# Highest exposure intensity without nitrogen bubbles in a diazonaphthoquinone–novolac film

## Problem

A diazonaphthoquinone (DNQ)–novolac film of thickness $L$ lies on a substrate that nitrogen cannot enter. From time $t=0$ it is exposed to light of constant intensity. Each photolysed DNQ group releases one N$_2$ molecule, which dissolves in the film, diffuses, and escapes through the top surface. Bubbles are taken to be absent as long as the dissolved concentration stays below a tolerated value $c_\text{crit}$ at every depth.

(a) Set up the balance for dissolved nitrogen.
(b) Find the quasi-steady concentration profile and its peak.
(c) Deduce the highest intensity without bubbles.
(d) Show that intensities below this limit are safe even when diffusion is treated with its full time dependence.
(e) Show in which limit of the parameters the threshold is sharp.
(f) Find the shortest exposure time compatible with the limit.
(g) Evaluate the results for a 2 micrometre film in an i-line stepper.

## Premises and conventions

1. The depth $z$ runs from $z=0$ at the top surface to $z=L$ at the substrate. The exposed area is laterally uniform, so all quantities depend on $z$ and $t$ alone.
2. The light is uniform in depth. $I$ denotes the intensity inside the film, in power per area, and is constant during the exposure.
3. $n(t)$ is the number of unreacted DNQ groups per volume, with $n(0)=n_0$. Photolysis is first order in $n$ and in $I$, with rate constant $C$ in area per energy. The product $CI$ is therefore a rate per time.
4. $c(z,t)$ is the number of dissolved N$_2$ molecules per volume in excess of the uniform concentration in equilibrium with the ambient gas. The tolerated value $c_\text{crit}$ is counted from the same zero.
5. Nitrogen moves by Fickian diffusion with a constant coefficient $D$, and $L$ is constant.
6. The top surface stays in equilibrium with the ambient gas, so $c(0,t)=0$. The substrate is impermeable, so $\partial c/\partial z=0$ at $z=L$.
7. The film starts in equilibrium with the ambient gas, so $c(z,0)=0$.

## Solution

### (a) The nitrogen balance

First-order photolysis gives

$$\frac{dn}{dt}=-CIn .$$

Separating the variables and integrating from $n_0$ at $t=0$ gives

$$n(t)=n_0e^{-CIt}. \tag{1}$$

One N$_2$ molecule appears for each DNQ group that disappears. The production rate per volume is therefore

$$-\frac{dn}{dt}=CIn(t)=G\,e^{-CIt},\qquad G=CIn_0 .\tag{2}$$

The diffusive flux in the direction of increasing $z$ is $J=-D\,\partial c/\partial z$. In a slice between $z$ and $z+dz$, the stored amount per area changes by the inflow $J(z)$, minus the outflow $J(z+dz)$, plus the production in the slice:

$$\frac{\partial c}{\partial t}\,dz=J(z)-J(z+dz)+CIn\,dz .$$

Dividing by $dz$ and letting $dz\to0$ gives $\partial c/\partial t=-\partial J/\partial z+CIn$. Inserting Fick's law and equation (2) yields

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}+G\,e^{-CIt}. \tag{3}$$

Premises 6 and 7 supply the boundary and initial conditions.

### (b) The quasi-steady profile and its peak

The quasi-steady approximation drops the storage term $\partial c/\partial t$ from equation (3). At each instant the profile then obeys

$$D\frac{\partial^2c}{\partial z^2}=-CIn(t).$$

Integrate from $z$ to $L$. Since the gradient vanishes at the substrate,

$$-D\frac{\partial c}{\partial z}\bigg|_z=-CIn(t)\,(L-z),
\qquad\text{so}\qquad
\frac{\partial c}{\partial z}=\frac{CIn(t)}{D}(L-z).\tag{4}$$

A second integration, from the top surface where $c=0$, gives

$$c_\text{qs}(z,t)=\frac{CIn(t)}{D}\int_0^z(L-s)\,ds=\frac{CIn(t)}{D}\left(Lz-\frac{z^2}{2}\right).\tag{5}$$

The gradient (4) is positive for $0\le z<L$, so the concentration rises all the way to the substrate. The peak in depth is at $z=L$:

$$c_\text{qs}(L,t)=\frac{CIn(t)L^2}{2D}.$$

By equation (1), $n(t)$ falls with time and is bounded by $n_0$. The largest value of the quasi-steady concentration is therefore

$$\boxed{c_\text{peak}=\frac{CIn_0L^2}{2D}\quad\text{at the substrate.}}\tag{6}$$

**Check by the nitrogen balance.** At $z=0$, equation (4) gives an upward flux $D\,\partial c/\partial z=CIn(t)L$. This equals the production in the whole thickness, as it must when storage is dropped and the top is the sole exit.

**Size of the dropped term.** The nitrogen stored per area in the profile (5) is

$$N(t)=\int_0^Lc_\text{qs}\,dz=\frac{CIn(t)}{D}\left(\frac{L^3}{2}-\frac{L^3}{6}\right)=\frac{CIn(t)L^3}{3D}.$$

Since $N$ is proportional to $n$, its rate of change is $-CI\,N$. Compared with the production $CIn(t)L$ per area, its magnitude is

$$\frac{CI\,N}{CIn(t)L}=\frac{CIL^2}{3D}=\frac{\varepsilon}{3},\qquad \varepsilon=\frac{CIL^2}{D}.\tag{7}$$

The parameter $\varepsilon$ compares the diffusion time $L^2/D$ with the photolysis time $1/(CI)$. The quasi-steady premise is thus $\varepsilon\ll1$. The profile (5) does not meet the initial condition $c=0$, so the start of the exposure needs the separate treatment in parts (d) and (e).

### (c) The highest intensity

Since the peak is the largest concentration in the film, the requirement $c<c_\text{crit}$ at every depth becomes $c_\text{peak}<c_\text{crit}$. With equation (6),

$$\frac{CIn_0L^2}{2D}<c_\text{crit}.$$

All factors are positive, so division preserves the inequality:

$$\boxed{I<I_\text{max}=\frac{2Dc_\text{crit}}{Cn_0L^2}.}\tag{8}$$

**Check of units.** $Dc_\text{crit}$ has the unit of concentration times area per time, and $n_0L^2$ that of concentration times area. Their quotient is a rate. Division by $C$, in area per energy, leaves power per area.

**Scaling.** Doubling the thickness at fixed $C$, $n_0$, $D$ and $c_\text{crit}$ divides the limit by four. One factor of two comes from the larger amount of nitrogen produced per area, the other from the longer path to the surface.

At the limit, the parameter of equation (7) becomes

$$\varepsilon_\text{max}=\frac{CI_\text{max}L^2}{D}=\frac{2c_\text{crit}}{n_0}.\tag{9}$$

The quasi-steady premise therefore holds at the threshold if $c_\text{crit}\ll n_0$.

### (d) Safety under the full diffusion equation

Write $S(z)$ for the steady profile with the undiminished source $G$:

$$S(z)=\frac{G}{D}\left(Lz-\frac{z^2}{2}\right),\qquad D S''=-G,\qquad S(0)=0,\qquad S'(L)=0 .$$

Let $c$ be the solution of the full equation (3), and set $w=S-c$. Subtracting the two equations gives

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial z^2}+G\left(1-e^{-CIt}\right).\tag{10}$$

The source in equation (10) is non-negative. The initial value $w(z,0)=S(z)$ is non-negative too. At the boundaries, $w(0,t)=0$ and $\partial w/\partial z=0$ at $z=L$.

Continue $w$ evenly about $z=L$ to the interval from $0$ to $2L$. The zero gradient at $L$ makes this continuation a solution of the same equation, now with $w=0$ at both ends. The maximum principle for the heat equation states that a solution with non-negative source, non-negative initial values and zero boundary values is non-negative. Hence $w\ge0$, which means

$$c(z,t)\le S(z)\le S(L)=\frac{CIn_0L^2}{2D}\tag{11}$$

at all depths and times. If $I<I_\text{max}$, the right-hand side is below $c_\text{crit}$. Condition (8) is therefore sufficient under premises 1 to 7, whatever the value of $\varepsilon$.

### (e) Sharpness of the threshold

It remains to show that the full solution comes close to the peak (6) when $\varepsilon$ is small. This takes a lower bound on $c(L,t)$.

**Step 1: a constant source.** Let $v(z,t)$ solve the diffusion problem with constant source $G$ and $v(z,0)=0$. The difference $r=S-v$ obeys the source-free equation $\partial r/\partial t=D\,\partial^2r/\partial z^2$ and starts from $r(z,0)=S(z)$. Use the scaled variables

$$x=\frac zL,\qquad \theta=\frac{Dt}{L^2}.$$

The functions $\sin(\kappa_mx)$ with $\kappa_m=(m+\tfrac12)\pi$ and $m=0,1,2,\dots$ vanish at $x=0$ and have zero slope at $x=1$. They form a complete orthogonal set for these boundary conditions, by the Sturm–Liouville theorem, and the integral of each squared function over $0\le x\le1$ is $\tfrac12$. Each decays as $e^{-\kappa_m^2\theta}$.

In scaled form $S=(GL^2/D)(x-x^2/2)$. The expansion coefficients follow from two integrations by parts. The boundary terms vanish because $\cos\kappa_m=0$ at $x=1$ and because $x-x^2/2=0$ at $x=0$ in the first, and because $(1-x)\sin(\kappa_mx)=0$ at both ends in the second:

$$2\int_0^1\left(x-\frac{x^2}{2}\right)\sin(\kappa_mx)\,dx
=\frac{2}{\kappa_m}\int_0^1(1-x)\cos(\kappa_mx)\,dx
=\frac{2}{\kappa_m^2}\int_0^1\sin(\kappa_mx)\,dx=\frac{2}{\kappa_m^3}.$$

At the substrate $\sin\kappa_m=(-1)^m$, so

$$v(L,t)=\frac{GL^2}{D}\left[\frac12-\sum_{m=0}^{\infty}\frac{2(-1)^m}{\kappa_m^3}e^{-\kappa_m^2\theta}\right].\tag{12}$$

The terms of the sum alternate in sign and decrease in magnitude. The sum is therefore at most its first term, whose coefficient is $2/\kappa_0^3=16/\pi^3$. Taking out the factor $\tfrac12$ gives

$$v(L,t)\ge c_\text{peak}\left(1-a\,e^{-k\theta}\right),\qquad a=\frac{32}{\pi^3},\qquad k=\frac{\pi^2}{4}.\tag{13}$$

**Step 2: the decaying source.** Choose a time $t_1$. For $0\le t\le t_1$ the true source $Ge^{-CIt}$ is at least $Ge^{-CIt_1}$. The function $c-e^{-CIt_1}v$ therefore has a non-negative source up to $t_1$, with zero initial values and the same boundary conditions as before. By the maximum principle it is non-negative. Since $CIt_1=\varepsilon\theta_1$, with $\theta_1=Dt_1/L^2$, equation (13) gives

$$c(L,t_1)\ge c_\text{peak}\,g(\theta_1),\qquad g(\theta)=e^{-\varepsilon\theta}\left(1-a\,e^{-k\theta}\right).\tag{14}$$

**Step 3: the best time.** The derivative is

$$g'(\theta)=e^{-\varepsilon\theta}\left[-\varepsilon+(k+\varepsilon)\,a\,e^{-k\theta}\right].$$

The bracket decreases with $\theta$ and vanishes at

$$\theta_*=\frac1k\ln\frac{a(k+\varepsilon)}{\varepsilon}.\tag{15}$$

This time is positive, because $a>1$. It is the maximum of $g$. There $a\,e^{-k\theta_*}=\varepsilon/(k+\varepsilon)$, and so

$$b(\varepsilon)=g(\theta_*)=\frac{k}{k+\varepsilon}\,e^{-\varepsilon\theta_*}.\tag{16}$$

Together with the upper bound (11), the largest concentration reached during a sufficiently long exposure satisfies

$$b(\varepsilon)\,c_\text{peak}\le \max c\le c_\text{peak}.\tag{17}$$

"Sufficiently long" means that the exposure lasts at least until $t_*=\theta_*L^2/D$.

**Step 4: the limit.** From equation (15),

$$\varepsilon\theta_*=\frac{\varepsilon}{k}\left[\ln\big(a(k+\varepsilon)\big)-\ln\varepsilon\right].$$

Since $\varepsilon\ln\varepsilon\to0$ as $\varepsilon\to0$, the exponent vanishes in this limit and $b\to1$.

Now take an intensity $I=\lambda I_\text{max}$ with a fixed $\lambda>1$. Then $c_\text{peak}=\lambda c_\text{crit}$ and $\varepsilon=2\lambda c_\text{crit}/n_0$. By equation (17) the largest concentration is at least $\lambda\,b(\varepsilon)\,c_\text{crit}$. This exceeds $c_\text{crit}$ once $c_\text{crit}/n_0$ is small enough. In the limit $c_\text{crit}/n_0\to0$, with exposures lasting at least to $t_*$, $I_\text{max}$ is thus the highest intensity that keeps the film below the tolerated concentration.

### (f) The shortest exposure time

Let a fraction $f$ of the DNQ groups have to be photolysed, with $0<f<1$. Equation (1) gives $1-f=e^{-CIt_f}$, so

$$t_f=\frac{1}{CI}\ln\frac{1}{1-f}.$$

The required dose $It_f=C^{-1}\ln[1/(1-f)]$ does not depend on the intensity. A limit on the intensity is therefore a limit on the time. Inserting $I<I_\text{max}$ from equation (8) gives

$$t_f>t_\text{min}=\frac{n_0L^2}{2Dc_\text{crit}}\ln\frac{1}{1-f}.\tag{18}$$

The rate constant $C$ has cancelled: a larger $C$ lowers the permitted intensity and the required dose by the same factor.

### (g) Numerical illustration

Consider a model DNQ–novolac film of thickness $L=$ 2 µm in an i-line stepper. A fraction $f=$ 0.9 of the DNQ groups is to be photolysed. The material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| rate constant $C$ for i-line light | 15 cm²/J |
| initial DNQ concentration $n_0$ | 4 × 10²⁰ cm⁻³ |
| N$_2$ diffusion coefficient $D$ | 10⁻⁷ cm²/s |
| tolerated excess concentration $c_\text{crit}$ | 2 × 10¹⁹ cm⁻³ |

**Intensity.** Equation (8) gives

$$I_\text{max}=\frac{2Dc_\text{crit}}{Cn_0L^2},$$

which evaluates to **16.7 mW/cm²** inside the film.

**Exposure time.** The required dose is 154 mJ/cm² inside the film. By equation (18), delivering it below the limit takes longer than 9.21 s.

**Quasi-steady premise.** The diffusion time $L^2/D$ is 0.400 s, and the photolysis time $1/(CI_\text{max})$ is 4 s. Their ratio is $\varepsilon_\text{max}=$ 0.100. By equation (7), the dropped storage term has a magnitude of 3.33 % of the production.

**Bracket from the full diffusion equation.** Equation (15) gives $t_*=$ 0.531 s, which is shorter than the exposure at $I_\text{max}$. The bracket (17) therefore applies, with $b=$ 0.842. At $I_\text{max}$ the largest concentration in the model film lies between $b\,c_\text{crit}=$ 1.68 × 10¹⁹ cm⁻³ and $c_\text{crit}$.

The full solution of equation (3) is compared with the quasi-steady concentration (5), both at the substrate of the model film with $L=$ 2 µm and $I=I_\text{max}=$ 16.7 mW/cm². The quasi-steady curve starts at the tolerated value, whereas the full solution starts from zero and reaches its maximum below that value. Afterwards the two fall together, with the full solution slightly higher.

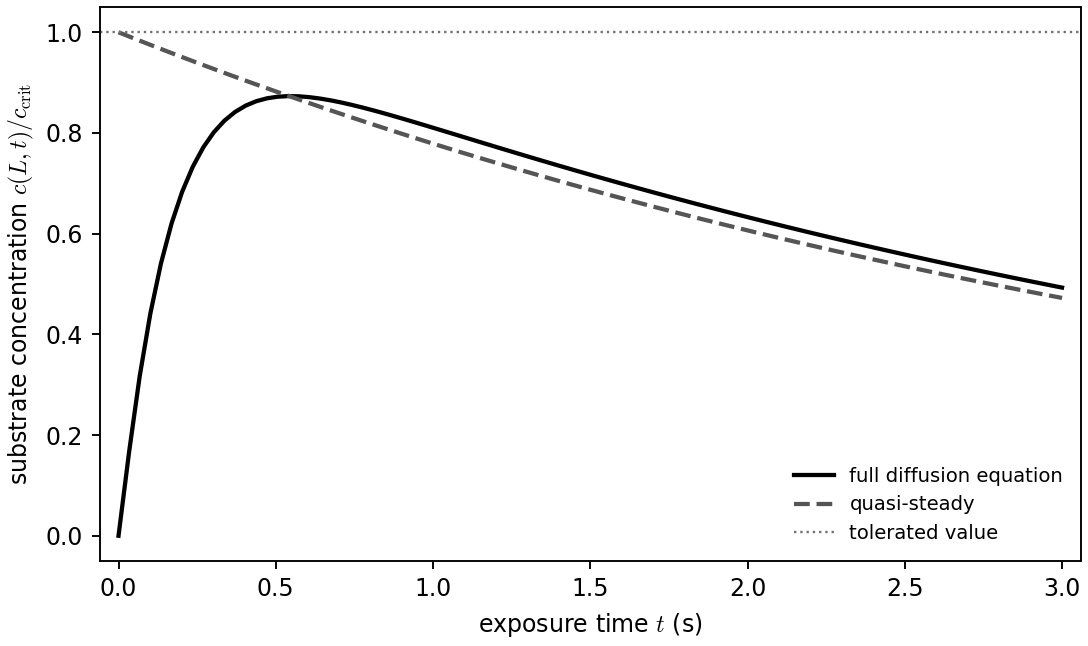

**Answer.** Under the stated premises, bubbles are avoided for $I<2Dc_\text{crit}/(Cn_0L^2)$. For the model film this means an intensity below 16.7 mW/cm².